Dear colleague,

Rays from a point source on the Rowland circle meet the atomic planes of a cylindrically bent analyser at an angle that changes along the crystal if its surface follows those planes. The problems below derive this Johann aberration, turn it into an energy shift, find the surface that removes it, and apply the result to a Si(444) analyser for Cu Kα.

**Conventions and premises.** All rays lie in the dispersion plane. The pole $O$ of the crystal is the origin, the $X$ axis is tangent to the crystal there and points to the source side, and the $Y$ axis is the normal on the illuminated side. The atomic planes are concentric cylinders about $C=(0,R)$, and the plane through the pole has radius $R$. The Rowland circle has the diameter $OC=R$. The glancing angle $\theta$, with $0<\theta<\pi/2$, is measured from the atomic planes, not from their normal.

A surface point $P$ is labelled by the angle $\varphi$ at $C$ between the directions to $O$ and to $P$, positive toward the source, and by its height $s$ above the atomic plane through the pole, positive toward $C$. The distance from the pole, measured along that atomic plane, is $x=R\varphi$. I take $|\varphi|<\theta$, a point source, reflection at the surface, a uniform plane spacing $d$, and Bragg's law without refraction.

## Problem 1. The glancing angle at any surface point

The source $S$ lies on the Rowland circle and its ray meets the pole at the glancing angle $\theta$. Find the glancing angle $\theta'$ at a point $P$ with coordinates $\varphi$ and $s$, where $0\le s\le R(1-\cos\varphi)$.

**Solution.** The Rowland circle obeys $X^2+Y^2=RY$. A point at distance $\rho$ from the pole in the direction $(\cos\theta,\sin\theta)$ lies on it if $\rho=R\sin\theta$, so

$$S=R\sin\theta\,(\cos\theta,\ \sin\theta).$$

At $P$ the unit normal and the unit tangent of the atomic planes are

$$\mathbf n=(-\sin\varphi,\ \cos\varphi),\qquad \mathbf t=(\cos\varphi,\ \sin\varphi),$$

and $P=C-(R-s)\,\mathbf n$. The normal component of the vector from $P$ to $S$ is

$$(S-P)\cdot\mathbf n=R\sin\theta\sin(\theta-\varphi)+R(1-\cos\varphi)-s .$$

The tangential component is

$$(S-P)\cdot\mathbf t=R\sin\theta\cos(\theta-\varphi)-R\sin\varphi .$$

Write $\varphi=\theta-(\theta-\varphi)$ in the last sine. Then

$$\sin\varphi=\sin\theta\cos(\theta-\varphi)-\cos\theta\sin(\theta-\varphi),$$

and the tangential component becomes $R\cos\theta\sin(\theta-\varphi)$. Both components are positive under the stated premises. Their ratio is $\tan\theta'$:

$$\boxed{\tan\theta'=\tan\theta+\frac{1-\cos\varphi-s/R}{\cos\theta\,\sin(\theta-\varphi)}}\tag{1}$$

The second term holds the whole aberration. Its numerator depends on the shape of the surface and on $\varphi$, but not on $\theta$.

## Problem 2. The Johann crystal

In Johann geometry the surface follows the atomic plane through the pole, so $s=0$. Find $\theta'-\theta$ to third order in $\varphi$.

**Solution.** The two expansions needed are

$$1-\cos\varphi=\frac{\varphi^2}{2}+O(\varphi^4),\qquad \frac{1}{\sin(\theta-\varphi)}=\frac{1+\varphi\cot\theta}{\sin\theta}+O(\varphi^2).$$

Equation (1) then gives

$$\tan\theta'-\tan\theta=\frac{\varphi^2}{2\sin\theta\cos\theta}\,(1+\varphi\cot\theta)+O(\varphi^4).$$

The derivative of $\tan\theta$ is $1/\cos^2\theta$. Multiplication by $\cos^2\theta$ therefore converts this difference into an angle. The quadratic correction of that conversion is of order $\varphi^4$, and

$$\theta'-\theta=\frac{\varphi^2}{2}\cot\theta\,(1+\varphi\cot\theta)+O(\varphi^4).$$

With $\varphi=x/R$ the leading term is

$$\boxed{\delta\theta=\frac{x^2}{2R^2}\cot\theta}\tag{2}$$

It is positive on both sides of the pole. There is no linear term, because the source lies on the Rowland circle. The cubic term makes the deviation larger on the source side than at the mirror point on the far side.

## Problem 3. From angle to energy

Find the photon energy $E$ that the Johann crystal reflects at $x$, relative to the energy $E_0$ reflected at the pole. What half-width keeps the leading energy shift within a tolerance $\varepsilon_{\max}$?

**Solution.** Let $d$ be the spacing that belongs to the reflection (444) itself, so that Bragg's law is used in first order:

$$E=\frac{hc}{2d\sin\theta'} ,\qquad \frac{E}{E_0}=\frac{\sin\theta}{\sin\theta'} .$$

Here $h$ is Planck's constant and $c$ the speed of light. To first order in the angular deviation, $\delta E/E_0=-\cot\theta\,\delta\theta$. Equation (2) gives

$$\boxed{\frac{\delta E}{E_0}=-\frac{x^2}{2R^2}\cot^2\theta}\tag{3}$$

One factor $\cot\theta$ comes from the geometry and the other from Bragg's law. The shift is negative on both sides of the pole, since a larger glancing angle selects a longer wavelength.

Setting $|\delta E|=\varepsilon_{\max}$ and solving for $|x|$ gives the permitted half-width

$$x_{\max}=R\tan\theta\,\sqrt{\frac{2\varepsilon_{\max}}{E_0}} .\tag{4}$$

Four times the energy tolerance thus permits twice the half-width.

## Problem 4. The line shape of a full aperture

The Johann crystal extends over $-w\le x\le w$. Let every element of length in $x$ contribute equally to the signal. Find the distribution of the energy deficit $\varepsilon=E_0-E$, its mean and its standard deviation, from the leading term (3).

**Solution.** The largest deficit occurs at the edges and is

$$\Delta=E_0\,\frac{w^2}{2R^2}\cot^2\theta .$$

Elsewhere $\varepsilon=\Delta\,x^2/w^2$. The fraction of the aperture with a deficit below $\varepsilon$ is $|x|/w=\sqrt{\varepsilon/\Delta}$. Its derivative is the probability density

$$p(\varepsilon)=\frac{1}{2\sqrt{\Delta\,\varepsilon}},\qquad 0<\varepsilon<\Delta .$$

The density diverges at $\varepsilon=0$ but has unit area. The reflected distribution therefore piles up at $E_0$ and has a tail toward lower energy. Its first two moments are

$$\langle\varepsilon\rangle=\int_0^\Delta\varepsilon\,p\,d\varepsilon=\frac{\Delta}{3},\qquad \langle\varepsilon^2\rangle=\int_0^\Delta\varepsilon^2p\,d\varepsilon=\frac{\Delta^2}{5}.$$

Hence the standard deviation is

$$\sigma_\varepsilon=\Delta\sqrt{\frac15-\frac19}=\frac{2\Delta}{3\sqrt5}.\tag{5}$$

The aberration both broadens the line and moves its mean. The mean energy reflected by the full aperture is $E_0-\Delta/3$. An energy scale fixed at the pole assigns it the value $E_0$, which is too high by $\Delta/3$.

## Problem 5. The surface that removes the aberration

Keep the atomic planes bent to radius $R$, but let the surface height $s$ depend on $\varphi$. Which surface gives $\theta'=\theta$ everywhere, and how must a blank with flat atomic planes be ground before it is bent?

**Solution.** The second term of equation (1) vanishes if and only if

$$s=R(1-\cos\varphi).\tag{6}$$

The distance from $C$ to $P$ is then $R-s=R\cos\varphi$, and the surface point is

$$P=R\sin\varphi\,(\cos\varphi,\ \sin\varphi).$$

This satisfies $X^2+Y^2=RY$. The required surface is the Rowland circle itself, with radius $R/2$, while the atomic planes retain radius $R$. This is Johansson geometry. Equation (1) was not expanded here, so the cancellation holds to all orders in $\varphi$, within the premises. Condition (6) does not contain $\theta$, so the same surface serves every Bragg angle for which the source stays on the Rowland circle and $|\varphi|<\theta$.

For the blank, assume that bending preserves lengths along the atomic plane through the pole and heights normal to it. Before bending, the surface must then have the profile

$$s(x)=R\left(1-\cos\frac{x}{R}\right)=\frac{x^2}{2R}+O(x^4).$$

Its curvature at the pole is $1/R$. You therefore grind the flat blank concave with radius $R$ at the pole. Bending adds the curvature $1/R$ of the planes, and the finished surface has curvature $2/R$, that is, radius $R/2$.

## Problem 6. The focus and the grinding tolerance

Show that the rays reflected by the Johansson crystal meet in one point. Then find the energy shift caused by a small error $\sigma$ in the surface height, to first order in $\sigma/R$ and to leading order in $\varphi$.

**Solution.** Reflection reverses the tangential direction relative to the source side and keeps the glancing angle. The reflected ray leaves $P$ along

$$-\cos\theta\,\mathbf t+\sin\theta\,\mathbf n=\bigl(-\cos(\theta-\varphi),\ \sin(\theta-\varphi)\bigr).$$

Follow it over the length $\ell=R\sin(\theta+\varphi)$. The coordinates reached are

$$X=R\sin\varphi\cos\varphi-R\sin(\theta+\varphi)\cos(\theta-\varphi)=-R\sin\theta\cos\theta,$$

$$Y=R\sin^2\varphi+R\sin(\theta+\varphi)\sin(\theta-\varphi)=R\sin^2\theta .$$

Neither depends on $\varphi$. All reflected rays pass through the mirror image of the source on the Rowland circle, and they all carry the energy $E_0$.

Now let $s=R(1-\cos\varphi)+\sigma$. Equation (1) becomes

$$\tan\theta'-\tan\theta=-\frac{\sigma}{R\cos\theta\sin(\theta-\varphi)} .$$

To the stated order, $\delta\theta=-(\sigma/R)\cot\theta$, and Bragg's law gives

$$\frac{\delta E}{E_0}=+\frac{\sigma}{R}\cot^2\theta .\tag{7}$$

A surface that stands too high reflects too high an energy. The Johann surface has $\sigma=-x^2/(2R)$ to leading order, and equation (7) then returns equation (3), including its sign.

## Problem 7. The Si(444) analyser for Cu Kα

Your analyser has $R=$ 1 m and works at $\theta=$ 79°. Let its half-width in the dispersion plane be $w=$ 50 mm. The source is a spot on a copper wiring film, treated as a point. Represent the Cu Kα line by a single photon energy with the assumed round value $E_0=$ 8 keV. Find the Johann aberration, the half-width that keeps the shift within 0.1 eV, and the grinding that removes the aberration.

**Solution.** The edge lies at $|\varphi|=w/R=$ 0.0500. Equations (2) to (5) give the following values for the Johann crystal. Those in eV belong to the model energy $E_0$, whereas the angle and the relative shift do not depend on it.

| Quantity | Value |
|---|---|
| Angular deviation at the edge, $\delta\theta$ | 243 µrad |
| Relative energy deficit at the edge, $\Delta/E_0$ | 4.72 × 10⁻⁵ |
| Energy deficit at the edge, $\Delta$ | 0.378 eV |
| Mean deficit of the full aperture, $\Delta/3$ | 0.126 eV |
| Standard deviation, $\sigma_\varepsilon$ | 0.113 eV |

Equation (1), used without expansion, gives a deficit of 0.381 eV at the source-side edge and 0.374 eV at the far edge. The difference between the edges has the sign of the cubic term in Problem 2.

If you keep the Johann crystal and mask it, equation (4) allows a half-width of 25.7 mm for the tolerance of 0.1 eV.

For the Johansson crystal, grind the blank concave with radius 1 m at the pole, then bend its atomic planes to radius 1 m. The finished surface has radius 0.500 m. At the edge the blank must stand higher than at the pole by

$$s(w)=R\left(1-\cos\frac{w}{R}\right),$$

which is 1.25 mm. The deficit $\Delta$ and the broadening $\sigma_\varepsilon$ then vanish within the premises. By equation (7), a remaining height error of 0.01 mm shifts the reflected energy by 3.02 meV.

The Johann deficit grows toward both edges, while the Johansson deficit stays at zero across the whole crystal. Both curves show equation (1), used without expansion and converted to energy by Bragg's law, against the position $x$ for $R=$ 1 m, $\theta=$ 79° and $E_0=$ 8 keV. The Johann curve reaches the tolerance of 0.1 eV close to the marked positions $\pm x_{\max}$ from equation (4), and only the part of the crystal between them stays within it.

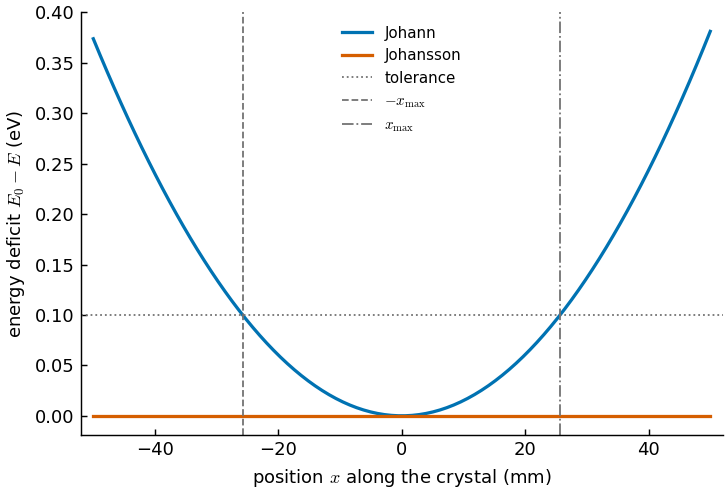

The premise of uniform spacing sets a second tolerance. At fixed glancing angle, Bragg's law gives $\delta E/E_0=-\delta d/d$ to first order. A spacing larger at the edge than at the pole by the fraction 4.72 × 10⁻⁵ would thus restore the energy deficit $\Delta$ there, even with every glancing angle equal to $\theta$. Johansson grinding removes the angular part of the energy error, and the uniformity of $d$ has to be secured separately.